\section{Spin-flop field: how it responds to a change}

An antiferromagnetic memory cell stores its bit in the sign of $m_{1z}-m_{2z}$, where the unit vectors $\mathbf m_1,\mathbf m_2$ give the directions of the two sublattice magnetisations and $z$ is the easy axis. A field $B$ along $z$ can turn both sublattices sideways, the spin flop, and then $m_{1z}=m_{2z}$ and the bit is gone.

\subsection{Question}

A model uniaxial antiferromagnetic oxide has an assumed exchange field $B_E=250$ T and an assumed anisotropy field $B_A=0.07$ T. It is held at $B=6$ T. How do the flop field and its hysteresis window respond, and which state is stable at the holding field, if one of these changes is made?

\begin{enumerate}
\item $B_A$ is multiplied by 1.2.
\item $B_E$ is multiplied by 0.8.
\item The sublattice magnetisation $M$ is multiplied by 0.9, at fixed exchange and anisotropy energy densities.
\item The field is swept down instead of up.
\end{enumerate}

\subsection{Model and result}

Premises: both sublattices are uniform with fixed, equal magnetisation $M$, the field lies exactly along $z$, the temperature is zero, and $0<B_A<B_E$. The energy density is $u=Me$, with
\begin{equation}
e=B_E\,\mathbf m_1\!\cdot\!\mathbf m_2-\frac{B_A}{2}\left(m_{1z}^2+m_{2z}^2\right)-B\,(m_{1z}+m_{2z}).
\end{equation}
"Stable" means that no small rotation lowers $e$; a free rotation of the whole pair about $z$ is allowed.

\textbf{Energy crossing.} The collinear state has $e_{\rm c}=-B_E-B_A$ at any $B$. In the flopped state the sublattices lie at angles $\pm\theta$ from $z$, so
\begin{equation}
e=(2B_E-B_A)\cos^2\theta-2B\cos\theta-B_E .
\end{equation}
For $B<2B_E-B_A$ the minimum is at $\cos\theta=B/(2B_E-B_A)$, and
\begin{equation}
e_{\rm f}-e_{\rm c}=B_A-\frac{B^2}{2B_E-B_A}.
\end{equation}
The difference vanishes at
\begin{equation}
B_{\rm sf}=\sqrt{B_A(2B_E-B_A)} .
\end{equation}

\textbf{Limit of the collinear state.} Let $\varphi_1,\varphi_2$ be the angles from $z$ in a plane containing $z$. At $\varphi_1=0$, $\varphi_2=\pi$ the matrix of second derivatives of $e$ is
\begin{equation}
\begin{pmatrix}B_E+B_A+B&-B_E\\-B_E&B_E+B_A-B\end{pmatrix}.
\end{equation}
Its trace is positive and its determinant is $B_A(2B_E+B_A)-B^2$. Every plane through $z$ gives the same matrix, so the collinear state is stable up to
\begin{equation}
B_\uparrow=\sqrt{B_A(2B_E+B_A)} .
\end{equation}

\textbf{Limit of the flopped state.} At $\varphi_1=\theta$, $\varphi_2=-\theta$ the two in-plane eigenvalues are
\begin{equation}
\lambda_+=(2B_E+B_A)\cos^2\theta-B_A,\qquad
\lambda_-=(2B_E-B_A)\sin^2\theta .
\end{equation}
Here $\lambda_+$ belongs to equal rotations of both sublattices and $\lambda_-$ to opposite ones. Small components $y_1,y_2$ out of the plane add $\tfrac12B_E(y_1+y_2)^2\ge0$, which vanishes for the free rotation about $z$. Stability is therefore lost where $\lambda_+=0$. Inserting $\cos\theta=B/(2B_E-B_A)$ gives
\begin{equation}
B_\downarrow=(2B_E-B_A)\sqrt{\frac{B_A}{2B_E+B_A}} .
\end{equation}

\textbf{Window.} The limits satisfy $B_\uparrow B_\downarrow=B_{\rm sf}^2$ and $B_\uparrow>B_\downarrow$, so the crossing lies between them, at their geometric mean. The width is
\begin{equation}
W=B_\uparrow-B_\downarrow=2B_A\sqrt{\frac{B_A}{2B_E+B_A}} .
\end{equation}

\subsection{Prediction by reasoning}

The flop costs anisotropy energy and gains Zeeman energy by canting towards the field. Exchange resists the canting. To leading order in $B_A/B_E$,
\begin{equation}
B_{\rm sf}\simeq\sqrt{2B_AB_E},\qquad W\simeq\sqrt2\,B_A^{3/2}B_E^{-1/2}.
\end{equation}

\begin{enumerate}
\item \textbf{More anisotropy.} The flop costs more, so $B_{\rm sf}$ rises. The power $1/2$ predicts a rise of 9.54\%. The window follows the power $3/2$ and widens by 31.5\%.
\item \textbf{Less exchange.} The sublattices cant more easily and gain more Zeeman energy, so $B_{\rm sf}$ falls, by a predicted 10.6\%. The window has the opposite sign of response: it widens by 11.8\%.
\item \textbf{Less magnetisation.} A given field now supplies less Zeeman energy, while the energies it must overcome are unchanged. With $B_E$ and $B_A$ both proportional to $1/M$, every characteristic field scales as $1/M$. Both $B_{\rm sf}$ and $W$ rise by 11.1\%, without any expansion in $B_A/B_E$.
\item \textbf{Downward sweep.} At zero temperature a state survives until it loses stability. An upward sweep leaves the collinear state at $B_\uparrow$, and a downward sweep leaves the flopped state at $B_\downarrow$. The switching field is thus lower by $W$, while $B_{\rm sf}$ itself is unchanged.
\end{enumerate}

\subsection{Calculation}

The full formulas give the following values. The last column refers to the holding field of 6 T.

\begin{center}
\begin{tabular}{lccccl}
Case & $B_\downarrow$ (T) & $B_{\rm sf}$ (T) & $B_\uparrow$ (T) & $W$ (mT) & Stable state\\
\hline
Start & 5.9148 & 5.9157 & 5.9165 & 1.66 & flopped\\
Change 1 & 6.4791 & 6.4802 & 6.4813 & 2.18 & collinear\\
Change 2 & 5.2901 & 5.2910 & 5.2920 & 1.85 & flopped\\
Change 3 & 6.5720 & 6.5730 & 6.5739 & 1.84 & collinear\\
\end{tabular}
\end{center}

Relative to the start, $B_{\rm sf}$ is multiplied by 1.095, 0.8944 and 1.111 in changes 1 to 3, and $W$ by 1.315, 1.118 and 1.111. For changes 1 and 2 the largest relative difference between these factors and the leading-order factors is 1.8 × 10⁻⁵. For change 4 the switching field drops from 5.9165 T to 5.9148 T, a shift of 1.66 mT.

At the start the holding field exceeds $B_\uparrow$, so the cell cannot keep its bit. Changes 1 and 3 lift even $B_\downarrow$ above the holding field: the collinear state becomes stable and the flopped one unstable. A bit erased earlier is not restored by this, because exchanging the sublattice labels leaves $e$ unchanged and the two collinear orientations have equal energy.

\textbf{How much anisotropy is enough?} Keeping the bit requires $B<B_\uparrow$, or $B_A^2+2B_EB_A-B^2>0$. The positive root gives
\begin{equation}
B_A>\sqrt{B_E^2+B^2}-B_E .
\end{equation}
At 6 T and the starting exchange field the threshold is 0.07199 T, which is 2.84\% above the starting anisotropy field.

The collinear limit $B_\uparrow$ is compared with the holding field of 6 T as $B_A$ varies, at fixed exchange fields of 250 T and 200 T; the bit can be kept only where the curve lies above the holding field. At the starting exchange field, change 1 carries the cell across this boundary. With the reduced exchange field the curve lies lower, and the threshold moves up to 0.08998 T, beyond the anisotropy field of change 1.

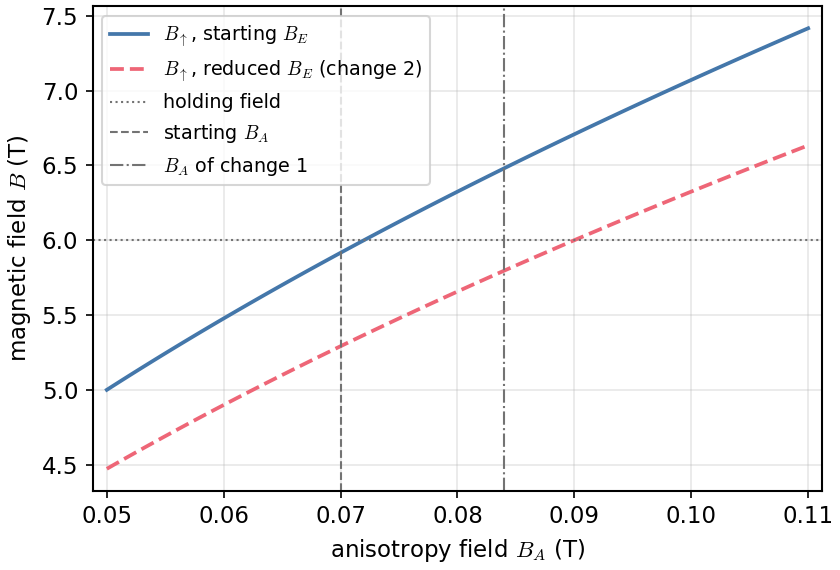

